\section{Critical quench rate of a phase-change layer}

A melted disc of radius $R$ in a crystalline AgInSbTe memory layer on an Al heat sink turns amorphous if cooling outruns two processes: regrowth from the rim and crystallization inside the melt. The two are treated as independent, and latent heat is left out.

\textbf{Conventions.} The cooling rate $q=|dT/dt|$ and the inward growth speed $u$ are positive. The sink stays at $T_0$, the melting point is $T_m$, and growth stops at $T_g>T_0$. With $\Delta=T_m-T_g$ and $x=(T-T_g)/\Delta$, the assumed growth curve is
\begin{equation}
u=4u_m\,x(1-x),\qquad 0\le x\le 1,
\end{equation}
with peak $u_m$, and $u=0$ below $T_g$.

\subsection{Linear cooling: one group}

The quantities $q,R,u_m,\Delta$ contain three dimensions (length, time, temperature), so they form one group, $qR/(u_m\Delta)$. Its critical value follows from the rim's recession:
\begin{equation}
\delta R=\frac1q\int_{T_g}^{T_m}u\,dT=\frac{2u_m\Delta}{3q}
\quad\Rightarrow\quad q>q_R=\frac{2u_m\Delta}{3R}.
\end{equation}
Above threshold the surviving area fraction is $(1-q_R/q)^2$.
\begin{itemize}
\item Fast cooling, $q\gg q_R$: the fraction is $1-2q_R/q$ to first order.
\item Near threshold, $\epsilon=(q-q_R)/q_R\ll1$: it is $\epsilon^2(1-2\epsilon)$ to third order.
\end{itemize}

\subsection{Exponential cooling: two groups}

Let $T-T_0=(T_m-T_0)e^{-t/\tau}$. The groups are now $u_m\tau/R$ and $s=(T_g-T_0)/\Delta$. Since $|dT/dt|=(T-T_0)/\tau$,
\begin{equation}
\delta R=\tau\int_{T_g}^{T_m}\frac{u\,dT}{T-T_0}=u_m\tau J(s),
\end{equation}
\begin{equation}
J=4\left[\tfrac12+s-s(1+s)\ln\left(1+\tfrac1s\right)\right].
\end{equation}
The melt survives if $\tau<\tau_c=R/(u_mJ)$. Expanding the logarithm gives
\begin{equation}
J\simeq 2-4s\ln\tfrac1s+4s\ \ (s\ll1),\qquad
J\simeq\frac{2}{3s}\left(1-\frac{1}{2s}\right)\ \ (s\gg1).
\end{equation}
The leading terms cross at $s=1/3$. The critical initial rate is
\begin{equation}
q_e=\frac{T_m-T_0}{\tau_c}=\tfrac32(1+s)J\,q_R .
\end{equation}
It tends to $3q_R$ for small $s$ and to $q_R[1+1/(2s)]$ for large $s$. A cold sink relative to the growth window therefore brings back the linear law.

\subsection{Layer thickness}

A rod of length $L$ with both ends at $T_0$ has the slowest decay time $\tau=cL^2/(\pi^2\kappa)$, where $c$ is heat capacity per volume and $\kappa$ thermal conductivity. A layer of thickness $d$, insulated on top and held at $T_0$ below, is half such a rod, so $L=2d$. We keep this mode alone, take the temperature as uniform along the layer, and follow the rim at the top face:
\begin{equation}
\tau=\frac{4cd^2}{\pi^2\kappa},\qquad
\frac{\delta R}{R}=\left(\frac{d}{d_c}\right)^2,\qquad
d_c=\frac{\pi}{2}\sqrt{\frac{\kappa R}{c\,u_mJ}} .
\end{equation}
Halving $d$ quarters the loss; $d=d_c$ is the crossover to complete regrowth.

\subsection{The TTT nose}

Let $y=T_m-T$. Near the nose at $T_n$, with $y_n=T_m-T_n$, we assume that the isothermal time to a chosen crystalline fraction is
\begin{equation}
t_X=t_n\left[1+(y-y_n)^2/w^2\right].
\end{equation}
A linear path avoids this curve if $y/q<t_X(y)$ throughout. Maximizing $y/t_X$ puts the contact at $y_t=\sqrt{y_n^2+w^2}$, which must lie below $\Delta$, and gives
\begin{equation}
q>q_t=\frac{y_n+\sqrt{y_n^2+w^2}}{2t_n}.
\end{equation}
\begin{itemize}
\item Narrow nose, $w\ll y_n$: $q_t\simeq(y_n/t_n)[1+w^2/(4y_n^2)]$, whose leading term is the bulk estimate $(T_m-T_n)/t_n$.
\item Wide nose, $w\gg y_n$: $q_t\simeq(w+y_n)/(2t_n)$.
\end{itemize}
The leading terms cross at $w=2y_n$.

\subsection{Which limit rules?}

Both conditions must hold, so $q_c=\max(q_R,q_t)$. They meet at
\begin{equation}
R^*=\frac{2u_m\Delta}{3q_t}.
\end{equation}
For $R<R^*$ regrowth rules and $q_c\propto u_m/R$; for $R>R^*$ the nose rules and $q_c$ is independent of $R$.

\subsection{Numbers for the model layer}

Given: $R=$ 100 nm, $d=$ 20 nm, $T_0=$ 300 K. Assumed for the model: $T_m=$ 800 K, $T_g=$ 450 K, $u_m=$ 10 m/s, $c=$ 1.3 J/(cm$^3$ K), $\kappa=$ 0.5 W/(m K), $T_n=$ 600 K, $t_n=$ 1000 ns, $w=$ 100 K.

\begin{center}
\begin{tabular}{ll}
Regrowth limit $q_R$ & 2.33 × 10¹⁰ K/s\\
Nose limit $q_t$ & 2.12 × 10⁸ K/s\\
Crossover radius $R^*$ & 11.0 $\mu$m\\
Sink parameter $s$ & 0.429\\
Recession factor $J$ & 0.766\\
Critical initial rate $q_e$ & 3.83 × 10¹⁰ K/s\\
Layer decay time $\tau$ & 0.421 ns\\
Critical decay time $\tau_c$ & 13.1 ns\\
Rim recession $\delta R$ & 3.23 nm\\
Critical thickness $d_c$ & 111 nm
\end{tabular}
\end{center}

Here $R<R^*$, so regrowth sets the critical rate. The layer is thinner than $d_c$, so the melt survives. Because $s$ lies near its crossover, the two corrected expansions of $J$ give 2.26 and −0.259; the closed form is the one to use.

The plot below shows the two linear-cooling limits against the disc radius $R$, with $u_m=$ 10 m/s, $\Delta=$ 350 K, $y_n=$ 200 K, $w=$ 100 K and $t_n=$ 1000 ns held fixed. The higher curve is the critical rate $q_c$: it falls as $1/R$ up to $R^*=$ 11.0 $\mu$m and is constant beyond. The model layer lies well inside the regrowth regime, where $q_R$ is about 110 times $q_t$.

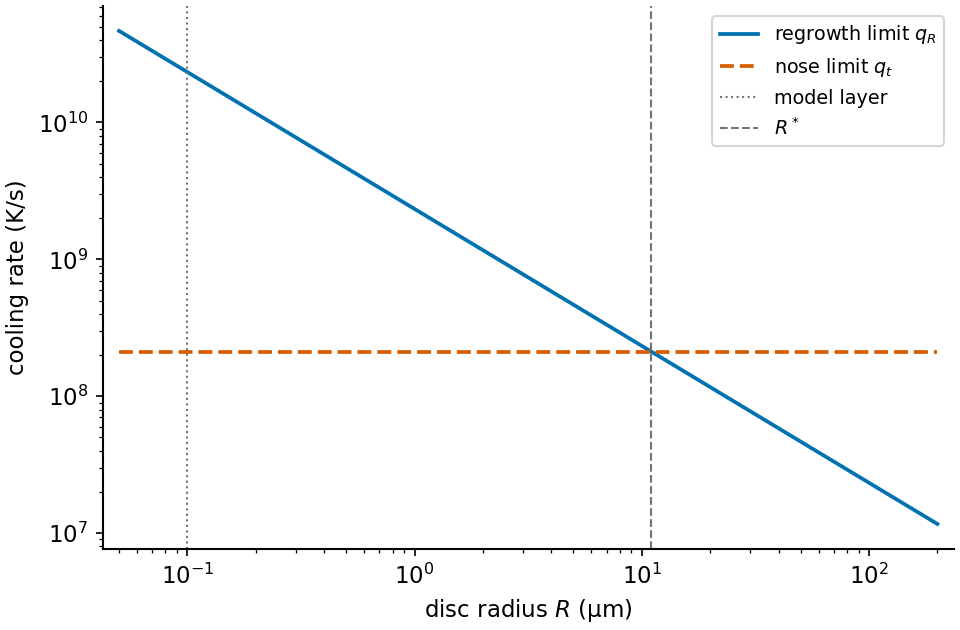

